# Appendix: Modal Green-Kubo sum rule and the response of a localized mode in amorphous SiO₂

## Question

In a model cell of amorphous SiO₂, a localized high-frequency mode L lies in frequency above two extended modes a and b. One condition is changed at a time:

1. the damping rate of L is doubled;
2. the damping rate of b is doubled instead;
3. L is moved further up in frequency;
4. the temperature is doubled at fixed mode parameters;
5. L is clamped, so that its coordinate stays zero.

What are the sign and the size of the change in the thermal conductivity $\kappa$, and in the share $\kappa_L$ assigned to L?

## The sum rule

Atom $i$ has mass $m_i$, position $\mathbf r_i$ with $x$ component $x_i$, and velocity $\mathbf v_i$. The potential energy is divided among the atoms as $\Phi=\sum_i\Phi_i$, and $E_i=m_iv_i^2/2+\Phi_i$. For a finite cluster, Newton's equations turn $J=\frac{d}{dt}\sum_i x_iE_i$ into

$$J=\sum_j\mathbf w_j\cdot\mathbf v_j,\qquad \mathbf w_j=E_j\hat{\mathbf x}+\sum_i(x_i-x_j)\frac{\partial\Phi_i}{\partial\mathbf r_j}.$$

In a periodic cell this expression defines $J$, with $x_i-x_j$ taken to the nearest image. $J$ is the total heat current along $x$, in units of energy times velocity. The total momentum is zero.

Let $\mathbf e_{in}$ be the real, orthonormal and complete eigenvectors of the mass-weighted dynamical matrix, and let $\mathbf u_i$ be the displacements from the reference sites. With $X_n=\sum_i\sqrt{m_i}\,\mathbf e_{in}\cdot\mathbf u_i$, completeness gives

$$\mathbf v_i=\frac{1}{\sqrt{m_i}}\sum_n\mathbf e_{in}\dot X_n .$$

This is inserted for the velocity that multiplies $\mathbf w_j$, while the velocities inside $E_j$ stay as they are. Hence

$$J=\sum_nJ_n,\qquad J_n=\dot X_n\sum_j\frac{\mathbf w_j\cdot\mathbf e_{jn}}{\sqrt{m_j}} .$$

For an isotropic solid in classical equilibrium at temperature $T$, with volume $V$ and convergent time integrals, the Green-Kubo formula becomes

$$\kappa=\sum_n\kappa_n=\sum_{nn'}\kappa_{nn'},\qquad \kappa_{nn'}=\frac{1}{Vk_BT^2}\int_0^\infty\langle J_n(t)J_{n'}(0)\rangle\,dt,$$

with $\kappa_n=\sum_{n'}\kappa_{nn'}$. No group velocity has entered, and $\Phi$ has not been expanded in displacements. The rule therefore applies to localized modes and to anharmonic motion alike.

## A model in which the integrals can be done

To predict responses, two premises are added. First, the current is kept to second order in the displacements, with $\Phi_i=\frac12u_i\sum_jK_{ij}u_j$. Here $i,j$ label Cartesian coordinates, $x_i$ is the reference site of the atom concerned, and $K_{ij}$ is the symmetric force-constant matrix. Then

$$J=\tfrac12\sum_{ij}(x_i-x_j)K_{ij}u_i\dot u_j=\sum_{mn}A_{mn}X_m\dot X_n,$$

$$A_{mn}=\tfrac12\sum_{ij}(x_i-x_j)\frac{K_{ij}}{\sqrt{m_im_j}}\,e_{im}e_{jn}=-A_{nm}.$$

The diagonal elements vanish, so a mode carries heat in this model through its pairing with other modes. Two localized modes whose atoms are disjoint and not linked by any $K_{ij}$ have $A_{mn}=0$.

Second, anharmonic forces are represented by damping and noise:

$$\ddot X_n=-\omega_n^2X_n-\Gamma_n\dot X_n+\xi_n ,$$

where the $\xi_n$ are independent Gaussian white noises that keep each mode at temperature $T$. Thus $\langle X_n^2\rangle=k_BT/\omega_n^2$ and $\langle\dot X_n^2\rangle=k_BT$.

For a pair $m\neq n$, write $I[Z]=\int_0^\infty\langle Z(t)\,X_m(0)\dot X_n(0)\rangle dt$ and $G=\Gamma_m+\Gamma_n$. Integrating the equations of motion of the four products gives

$$\begin{aligned}
0&=I[X_m\dot X_n]+I[\dot X_mX_n],\\
-\frac{(k_BT)^2}{\omega_m^2}&=I[\dot X_m\dot X_n]-\omega_n^2I[X_mX_n]-\Gamma_nI[X_m\dot X_n],\\
0&=I[\dot X_m\dot X_n]-\omega_m^2I[X_mX_n]-\Gamma_mI[\dot X_mX_n],\\
0&=-\omega_m^2I[X_m\dot X_n]-\omega_n^2I[\dot X_mX_n]-G\,I[\dot X_m\dot X_n].
\end{aligned}$$

The first and last lines give $I[\dot X_m\dot X_n]=(\omega_n^2-\omega_m^2)I[X_m\dot X_n]/G$. The third line then gives $I[X_mX_n]$, and the second yields

$$I[X_m\dot X_n]=-I[\dot X_mX_n]=\frac{(k_BT)^2}{D_{mn}},$$

$$D_{mn}=\Gamma_m\omega_n^2+\Gamma_n\omega_m^2+\frac{(\omega_n^2-\omega_m^2)^2}{\Gamma_m+\Gamma_n}.$$

Since the modes are independent with zero mean, products belonging to different pairs are uncorrelated. With $A_{nm}=-A_{mn}$, the elements are

$$\kappa_{mn}=\frac{k_BA_{mn}^2}{V D_{mn}}\quad(m\ne n),\qquad \kappa_{nn}=\sum_{m\neq n}\kappa_{mn}.$$

Consequently $\kappa_n=2\sum_{m\ne n}\kappa_{mn}$, and $\kappa$ is four times the sum over distinct pairs. The autocorrelations $\kappa_{nn}$ supply half of $\kappa$ in this model, and the cross-correlations supply the other half.

## Reasoning: signs and sizes

The model keeps the modes a, b and L. All its parameters are assumed:

| Quantity | Assumed value |
|---|---|
| $\omega_a,\ \omega_b,\ \omega_L$ (rad/ps) | 190, 190.5, 196 |
| $\Gamma_a,\ \Gamma_b,\ \Gamma_L$ (1/ps) | 1, 1, 1 |
| $s=\lvert A_{mn}\rvert/\sqrt{\omega_m\omega_n}$, same for each pair (m/s) | 100 |
| $V$ (nm³) | 10 |

The velocity $s$ measures the coupling of two modes in the current; it is held fixed in every change. The starting temperature is 300 K.

The sign of a damping effect follows from

$$\frac{\partial D_{mn}}{\partial\Gamma_n}=\omega_m^2-\frac{(\omega_n^2-\omega_m^2)^2}{(\Gamma_m+\Gamma_n)^2}.$$

More damping of $n$ raises $\kappa_{mn}$ when $|\omega_n^2-\omega_m^2|>\omega_m(\Gamma_m+\Gamma_n)$, and lowers it when the inequality is reversed. A pair that is far apart in frequency gains from broadening; a pair that already overlaps loses.

The element $\kappa_{bL}$ climbs to a maximum and then declines as $\Gamma_b$ grows, whereas $\kappa_{ab}$ falls over the whole range shown. Both are plotted against $\Gamma_b$ on logarithmic axes, with $\Gamma_a$ and $\Gamma_L$ held at 1 and 1 per ps and the remaining parameters as in the table. The vertical line at $\Gamma_b=$ 9.85 per ps marks where the two sides of the inequality are equal for the pair bL, and the maximum lies there.

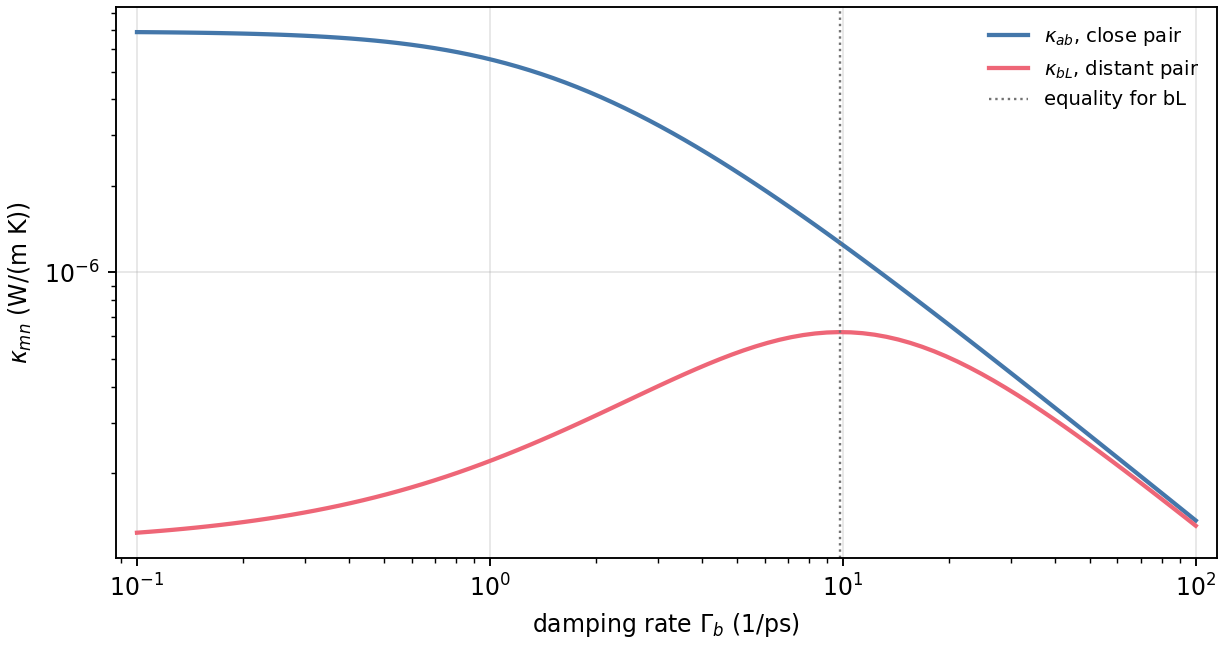

**Change 1: $\Gamma_L$ rises to an assumed value of 2 per ps.** Both pairs containing L are far apart in the sense of the inequality, so $\kappa_L$ and $\kappa$ rise. The product $GD_{mn}$ increases with damping, so each $\kappa_{mn}$ grows by less than the ratio of the new to the old $G$, which is 3/2. The pair ab is untouched, so $\kappa$ rises by a smaller factor than $\kappa_L$.

**Change 2: $\Gamma_b$ rises to an assumed value of 2 per ps.** Now two effects compete. The pair bL gains, and $\kappa_L$ rises. The pair ab overlaps and loses. At the start $\kappa_{ab}$ is 25.0 times $\kappa_{bL}$, so a fall of $\kappa$ is expected. The fall is limited: the first two terms of $D_{ab}$ grow by less than a factor 3/2 because $\omega_b>\omega_a$, and the third term shrinks. Thus $\kappa_{ab}$, and with it $\kappa$, stays above 2/3 of its old value.

**Change 3: $\omega_L$ rises to an assumed value of 202 rad/ps.** The gap from a to L doubles, and the gap from b to L roughly doubles. For a pair far apart, the last term of $D_{mn}$ dominates and $\kappa_{mn}$ scales nearly as the inverse square of the gap. So $\kappa_L$ should fall to about a quarter, while $\kappa$ loses only part of the contribution of the pairs containing L.

**Change 4: $T$ rises to 600 K.** The correlation functions carry $(k_BT)^2$ and the Green-Kubo prefactor carries $1/(k_BT^2)$. Temperature cancels, and neither quantity changes. The condition is that $\omega_n$, $\Gamma_n$ and $s$ are held fixed.

**Change 5: $X_L=0$.** The share $\kappa_L$ vanishes. But $J_a$ and $J_b$ also contain terms with $X_L$, and these vanish too. Each pair with L contributes $4\kappa_{mL}$ to $\kappa$, of which $\kappa_L$ counts half. The conductivity therefore falls by $2\kappa_L$, twice the share listed for L.

## Calculation

Before any change, the three-mode model has

$$\kappa=4(\kappa_{ab}+\kappa_{aL}+\kappa_{bL}),\qquad \kappa_L=2(\kappa_{aL}+\kappa_{bL}).$$

The values are $\kappa=$ 2.37 × 10⁻⁵ W/(m K) and $\kappa_L=$ 8.15 × 10⁻⁷ W/(m K), so L holds 3.43 percent of the total. Recomputing $D_{mn}$ after each separate change gives the ratios of new to old values:

| Change | $\kappa_L$, new/old | $\kappa$, new/old |
|---|---|---|
| 1. $\Gamma_L$ doubled | 1.45 | 1.03 |
| 2. $\Gamma_b$ doubled | 1.24 | 0.784 |
| 3. $\omega_L$ raised | 0.244 | 0.948 |
| 4. $T$ doubled | 1.00 | 1.00 |
| 5. L clamped | 0 | 0.931 |

The signs agree with the reasoning. In change 1 the growth of $\kappa_L$ stays below the bound 3/2. In change 2 the two columns move in opposite directions: $\kappa_L$ rises although the conductivity falls. In change 3 the share of L drops to about a quarter.

For change 5 the loss of conductivity is 6.87 percent, against the 3.43 percent attributed to L by the sum rule. The two numbers answer different questions. The sum rule divides the current of one unchanged system among its modes, whereas clamping creates another system in which the partners of L have lost part of their currents as well.

## Answer

Stronger damping of the localized mode raises its share and the conductivity, because it bridges a frequency gap. Stronger damping of b lowers the conductivity, because a and b already overlap. Moving L away lowers both quantities, doubling the temperature at fixed mode parameters changes neither, and clamping L costs twice its modal share. The sum rule itself rests on the completeness of the modes and on the Green-Kubo premises; these responses rest in addition on the quadratic current, the independent damped modes and the assumed parameters.